SOLUTION KEY
Removal of a polysilicon deposit by F₂: boundary-layer transport and surface fluorination in series

QUESTION (20 marks)

A tube carries a polysilicon deposit on its wall. It is cleaned with F₂ in nitrogen at a total pressure of 100 torr. F₂ diffuses through a gas layer next to the deposit and is consumed at the surface by the reaction

Si + 2 F₂ → SiF₄.

(a) Find the F₂ flux to the surface. (6 marks)
(b) Find the removal rate R, meaning the thickness removed per unit time, and its two limits. (4 marks)
(c) Find the apparent activation energy of R when D/d and n₀ do not depend on temperature. (5 marks)
(d) Evaluate the results for the model tube specified in part (d) below. (5 marks)

PREMISES AND CONVENTIONS

P1. The gas layer is flat and has thickness d. The coordinate y runs from y = 0 at the deposit surface to y = d at the outer edge of the layer. The number density of F₂ molecules is n(y), with n(d) = n₀ and n(0) = nₛ.

P2. The layer is isothermal and in a steady state. No F₂ is produced or consumed inside it. The slow retreat of the deposit surface is left out of the gas balance.

P3. F₂ crosses the layer by diffusion with a uniform diffusivity D. The flux J counts molecules per area and time and is positive towards the deposit.

P4. The surface consumes F₂ by a first-order law, J = k nₛ. The surface velocity k is positive and has the dimension length per time. There is no reverse reaction.

P5. Each removed silicon atom uses s molecules of F₂. The reaction above gives s = 2. The deposit contains N silicon atoms per volume.

P6. The surface velocity follows k = k₀ exp(−E/(k_B T)), where k₀ and E > 0 do not depend on temperature. The Boltzmann constant is written k_B to keep it apart from k.

PART (a): FLUX TO THE SURFACE

Step 1. Profile in the layer.

Fick's law gives the flux in the direction of increasing y as −D dn/dy. The flux towards the deposit has the opposite sign:

J = D dn/dy.

In a steady state without gas-phase reaction, the same number of molecules crosses every plane y = constant. Hence J does not depend on y. Since D is uniform, dn/dy is constant, and integration from the surface gives

n(y) = nₛ + J y/D.

Setting y = d and using n(d) = n₀ gives

J = (D/d)(n₀ − nₛ).   (1)

Step 2. Matching transport to reaction.

Molecules do not accumulate at the surface in a steady state, so the flux (1) equals the consumption k nₛ:

k nₛ = (D/d)(n₀ − nₛ).

Collecting the terms in nₛ gives

(k + D/d) nₛ = (D/d) n₀.

The bracket is positive, so there is one solution. Division by D/d gives

nₛ = n₀/(1 + φ),  with φ = k d/D.   (2)

The number φ is the ratio of the transport resistance d/D to the surface resistance 1/k.

Step 3. Flux.

Inserting (2) into J = k nₛ and dividing numerator and denominator by k gives

J = k n₀/(1 + k d/D) = n₀/(1/k + d/D).   (3)

This is a series law. The same flux passes through both stages, the density difference across the gas layer is J d/D, and the density left at the surface is J/k. Their sum is n₀, so the resistances add.

Marks: 2 for the linear profile, 2 for the flux balance, 2 for the result (3).

PART (b): REMOVAL RATE

Step 4. From molecules to thickness.

On an area A, the surface consumes J A molecules of F₂ per unit time. By P5 this removes J A/s silicon atoms per unit time. These atoms occupied the volume J A/(s N). Division by A gives the thickness removed per unit time:

R = J/(s N) = [n₀/(s N)] / (1/k + d/D).   (4)

Dimensions: n₀/(s N) is a pure number, and 1/k + d/D has the dimension time per length. R is therefore a velocity.

Step 5. Limits.

For k → 0 at fixed D/d, the term 1/k dominates the denominator and R/k → n₀/(s N). The surface-limited rate is

R_surf = n₀ k/(s N).

For k → ∞ at fixed D/d, the term 1/k vanishes. The transport-limited rate is

R_tr = n₀ D/(s N d).

Taking the reciprocal of (4) gives

1/R = 1/R_surf + 1/R_tr.

Both terms on the right are positive, so R is smaller than each of the two limiting rates.

Marks: 2 for the conversion (4), 1 for each limit.

PART (c): APPARENT ACTIVATION ENERGY

Step 6. Definition and differentiation.

Let β = 1/(k_B T). The apparent activation energy is defined by the local slope

E_app = −d ln R/dβ.

With n₀, s and N constant, (4) gives

ln R = constant − ln(1/k + d/D).

Therefore

E_app = [d(1/k)/dβ + d(d/D)/dβ] / (1/k + d/D),

where the quantity d/D is the transport resistance. It is constant by the condition of part (c), so its derivative is zero. From P6, 1/k = exp(βE)/k₀, and hence

d(1/k)/dβ = E/k.

The result is

E_app = (E/k)/(1/k + d/D) = E/(1 + k d/D).   (5)

Comparison with (2) gives a second form:

E_app/E = nₛ/n₀.

The apparent activation energy is reduced by the same factor as the F₂ density at the surface. Since E > 0, k rises with temperature. Thus φ rises and E_app falls, from values near E for φ → 0 towards zero for φ → ∞.

Step 7. What the two conditions on temperature do.

Suppose first that D/d changes with temperature and define E_t = −d ln(D/d)/dβ. The derivative of d/D is then E_t d/D. Inserting it into the expression of Step 6 and multiplying numerator and denominator by k gives

E_app = (E + φ E_t)/(1 + φ).

This reduces to (5) when E_t = 0.

Suppose next that D/d is constant, but the pressure p and the F₂ mole fraction x₀ are held fixed instead of n₀. For an ideal gas n₀ = x₀ p/(k_B T) = x₀ p β. The extra factor β in R contributes −d ln β/dβ = −1/β = −k_B T to the slope. Hence

E_app at fixed p and x₀ = E/(1 + φ) − k_B T.   (6)

A slope measured at fixed pressure and composition must therefore be increased by k_B T before it is compared with (5).

Step 8. Crossover temperature.

The two resistances are equal when k = D/d. With P6 this reads k₀ exp(−E/(k_B T_c)) = D/d. Taking logarithms gives, for k₀ d/D > 1,

T_c = E/[k_B ln(k₀ d/D)].   (7)

At T_c, φ = 1 and E_app = E/2.

Marks: 1 for the definition, 2 for the derivative of 1/k, 2 for the result (5).

PART (d): NUMERICAL ILLUSTRATION

Step 9. Data.

The given conditions are a total pressure of 100 torr, a temperature of 700 K, an F₂ mole fraction of 5 % in nitrogen, and a deposit 1000 nm thick. The gas is taken as ideal.

The following parameters of the model tube are assumed:

D = 7 cm²/s
d = 1 cm
k₀ = 2000 cm/s
E = 0.4 eV
N = 5 × 10²² cm⁻³

The results below belong to this model.

Step 10. Densities and resistances.

The F₂ density at the outer edge is

n₀ = x₀ p/(k_B T) = 6.90 × 10¹⁶ cm⁻³.

The surface velocity is

k = k₀ exp(−E/(k_B T)) = 2.64 cm/s.

The two resistances are

1/k = 0.379 s/cm,
d/D = 0.143 s/cm.

Their ratio is φ = 0.377. The surface resistance is the larger one. Equation (2) gives nₛ/n₀ = 0.726.

Step 11. Removal rate and clearing time.

Equation (3) gives J = 1.32 × 10¹⁷ cm⁻² s⁻¹. With s = 2, equation (4) gives

R = 13.2 nm/s.

The limiting rates for the same n₀ are R_surf = 18.2 nm/s and R_tr = 48.3 nm/s. At constant R, the deposit is cleared after

t = thickness/R = 75.7 s.

Step 12. Apparent activation energy.

Equation (5) gives

E_app = 0.291 eV,

compared with the assumed surface value E = 0.4 eV. At fixed pressure and mole fraction, (6) gives 0.230 eV. The crossover temperature from (7) is T_c = 821 K, which lies above the operating temperature.

The value from (5) can be checked with two rates. Take 690 K and 710 K, keep D/d fixed, and keep n₀ fixed by adjusting the mole fraction as x = n₀ k_B T/p. Equation (4) gives 12.3 nm/s and 14.1 nm/s. The slope between these points is

ln(R₂/R₁)/(β₁ − β₂) = 0.291 eV,

where index 1 marks the lower temperature. This slope is the average of the local E_app over the interval in β. Because E_app falls with temperature, it lies between the local values at the two ends, 0.283 eV and 0.298 eV.

The removal rate R from (4) is compared with its two limits, R_surf and R_tr, on a logarithmic scale against reciprocal temperature, with n₀ held at 6.90 × 10¹⁶ cm⁻³ and D/d at 7 cm/s. On the cold side, at the right, R follows the surface-limited line; towards higher temperature it bends over to the transport limit, and the flattening slope is the fall of E_app. The two limits cross at T_c = 821 K, where R is half of either.

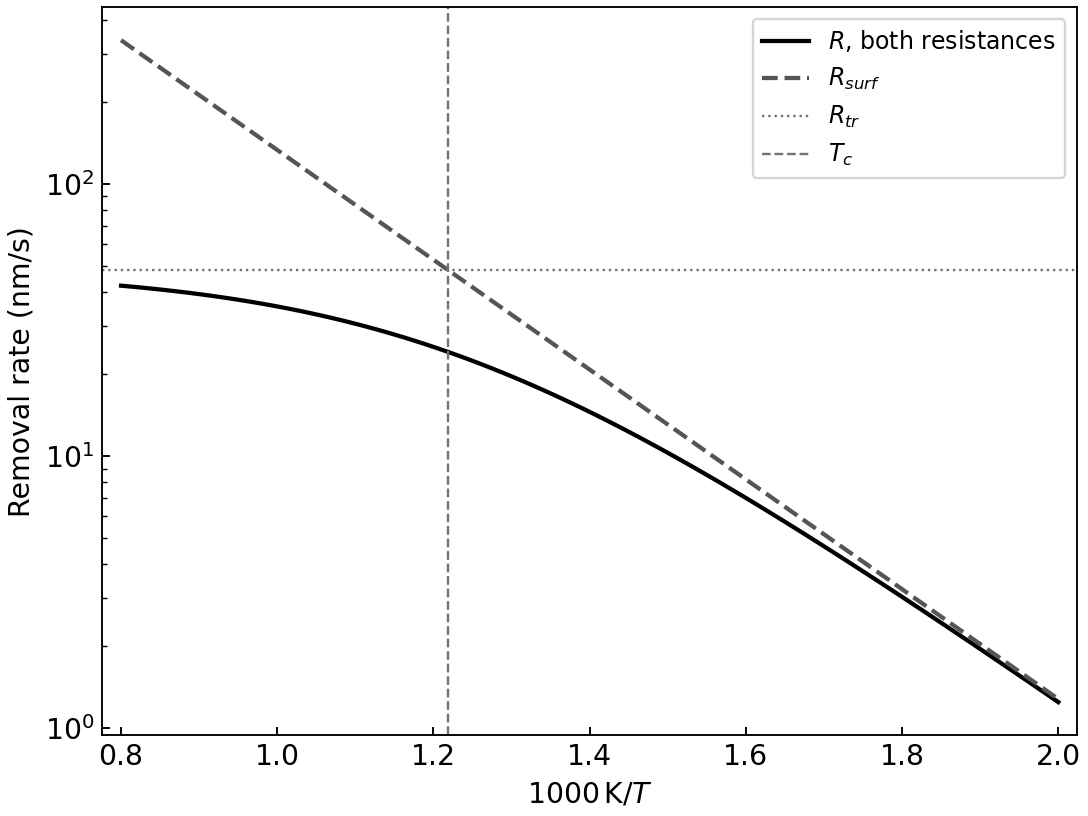

Step 13. Check of the diffusive premise P3.

For every s molecules of F₂ consumed, one molecule of SiF₄ returns to the gas. Nitrogen has no net flux. The gas as a whole therefore moves towards the deposit with the molecular flux (1 − 1/s)J. Let n_tot = p/(k_B T) be the total density. If this flow is included, and Fick's law is taken relative to it, the F₂ flux becomes

J = D dn/dy + (n/n_tot)(1 − 1/s)J.

Write v = n/n₀, u = nₛ/n₀ and q = (1 − 1/s)x₀. Since n/n_tot = x₀v, separation of variables gives

∫ from u to 1 of dv/(1 − q v) = J d/(D n₀) = φ u,

where the last equality uses J = k n₀ u. Integration gives

(1/q) ln[(1 − q u)/(1 − q)] = φ u.

The integrand lies between 1 and 1/(1 − q), so the integral lies between 1 − u and (1 − u)/(1 − q). Solving the two inequalities for u gives

1/(1 + φ) ≤ u ≤ 1/[1 + (1 − q)φ].

The lower bound is the result (2). For the model tube, the numerical solution is u = 0.7307, against 0.7263 from (2). Because R is proportional to u at fixed k and n₀, the flow towards the wall raises R by 0.60 % in this model.

Marks: 1 for n₀ and k, 2 for R and t, 2 for E_app with its conditions.

FINAL RESULT

R = [n₀/(s N)] / (1/k + d/D)

E_app = E/(1 + k d/D), for D/d and n₀ independent of temperature

For the model tube at 700 K and 100 torr: R = 13.2 nm/s and E_app = 0.291 eV.